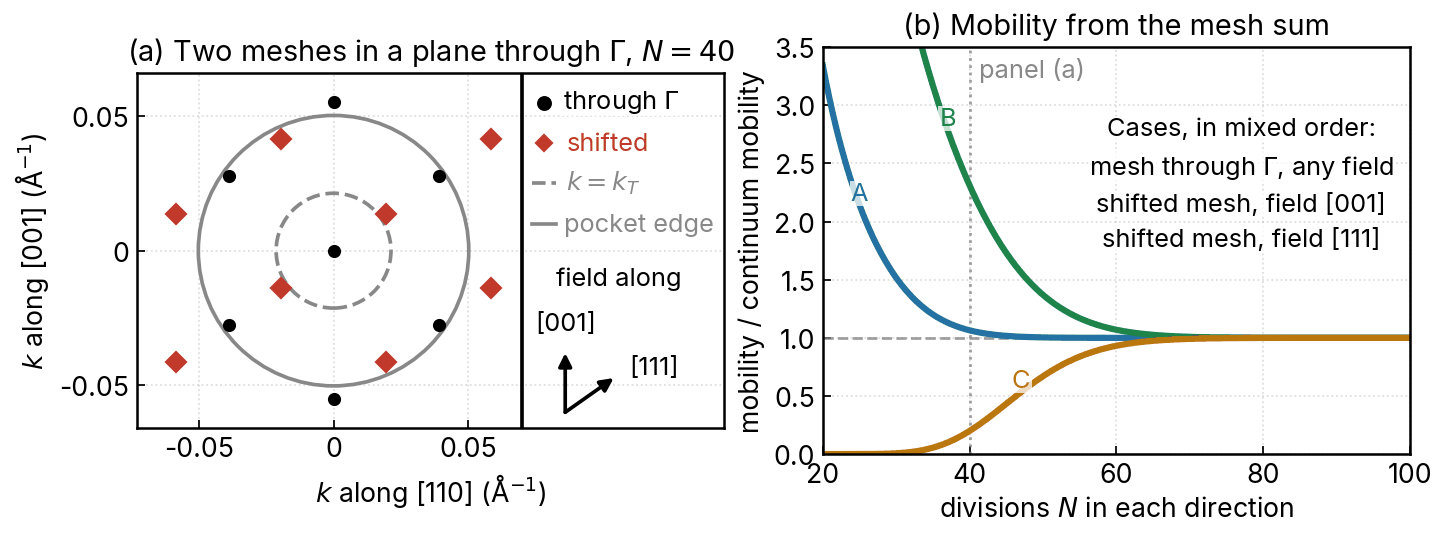

The electrons here are those of lightly doped GaAs at 300 K, modelled as one parabolic valley at Γ with Boltzmann statistics and a constant relaxation time. The mobility is a sum over mesh points, and panel (b) divides it by the exact integral, so only the sampling error remains. A point at distance $k$ from Γ carries the weight $e^{-k^2/k_T^2}$, with $k_T=0.0213$ Å⁻¹. The pocket edge encloses 95% of the continuum mobility.

**1. The black mesh has points inside the pocket. Which curve belongs to it?**

Velocity is proportional to $k$, and the mobility to the mean squared velocity along the field. In units of the continuum mobility this is

$$M=\frac{2\langle k_F^2\rangle}{k_T^2},$$

where $k_F$ is the component of $\mathbf k$ along the field and the average uses the weights above.

The black point at the centre has weight one and no velocity. The moving electrons nearest to it sit at the four black points just inside the solid circle. Their coordinates give $k\approx0.048$ Å⁻¹, so $k^2/k_T^2\approx5$ and each has a weight of only $e^{-5}\approx0.0067$. The plane shows four of eight such points in space; together they weigh about 0.054. By cubic symmetry $\langle k_F^2\rangle=\langle k^2\rangle/3$ for every field direction, hence

$$M\approx\frac23\cdot\frac{5\times0.054}{1+0.054}\approx0.17.$$

The points just beyond the pocket, such as those at the top and bottom of the panel, add a little more. Only one curve crosses the dotted line in panel (b) that low: C. Its mesh has reached the pocket, but most of its electrons are still parked at Γ.

**2. The red mesh has no point at rest. Which of its two curves belongs to the field along [111]?**

Look at the two red points closest to Γ, just outside the dashed circle. They hold about 90% of the carriers on this mesh, and the line joining them is parallel to the [111] arrow. For a field in that direction, their whole wavevector counts. For a field along [001], only their height above or below Γ counts.

With $k\approx0.024$ Å⁻¹ and a height of about 0.014 Å⁻¹, the pair alone would give

$$M_{[111]}\approx2\left(\frac{0.024}{0.0213}\right)^2\approx2.5,\qquad
M_{[001]}\approx2\left(\frac{0.014}{0.0213}\right)^2\approx0.9.$$

So B is the [111] field and A the [001] field.

The remaining carriers explain the differences from these estimates. Most of them are at points like the red one at the lower right inside the pocket. It lies far down the [001] axis, but almost at right angles to the [111] arrow. Such points raise A, while in B they mostly dilute the average.

**3. At $N=40$, curve A is already close to one. Has the shifted mesh resolved the electron distribution?**

A third field direction, which is not drawn, can decide this. The shifted mesh keeps a threefold axis along [111], so all fields perpendicular to that axis give the same ratio, $M_\perp$. A field at angle $\theta$ to the axis then gives

$$M(\theta)=M_{[111]}\cos^2\theta+M_\perp\sin^2\theta.$$

The [001] direction has $\cos^2\theta=1/3$. Therefore

$$M_{[001]}=\frac{M_{[111]}+2M_\perp}{3},\qquad
M_\perp=\frac{3M_{[001]}-M_{[111]}}{2}.$$

Read A and B where they cross the dotted line and insert them: $M_\perp$ comes out a little below one half. The same mesh therefore makes the electrons much too mobile along [111] and much too sluggish across it. Curve A is accurate because [001] mixes these two errors in proportions that nearly cancel them.

The cancellation has a practical use. The right-hand side of the first equation is also the average over three perpendicular field directions. Averaging the mobility tensor over the cubic symmetry operations therefore gives the value of A for every field direction. Without that step, a calculation tested only along [001] would look converged while its tensor still had a false preferred axis.

**4. Cool the crystal to 75 K and use $N=80$, where all three curves lie on the line at one. What ratios will the sums give now?**

The weights depend only on $k/k_T$, and the mesh spacing is proportional to $1/N$. The ratio $M$ can therefore depend on $N$ and temperature only through the product $Nk_T$. Since $k_T\propto\sqrt T$ at fixed mass, cooling from 300 K to 75 K halves it. Doubling $N$ exactly compensates.

The new ratios are thus the ones on the dotted line at $N=40$, including the large splitting between B and C. Panel (a) would also serve for the cold crystal: halve every number on its axes, and each point keeps its place relative to both circles.

To recover the accuracy that $N=80$ gave at 300 K, the cold crystal needs $N=160$, or eight times as many points in three dimensions. The doping must also stay light enough for Boltzmann statistics, and that limit, proportional to $k_T^3$, has fallen by the same factor of eight.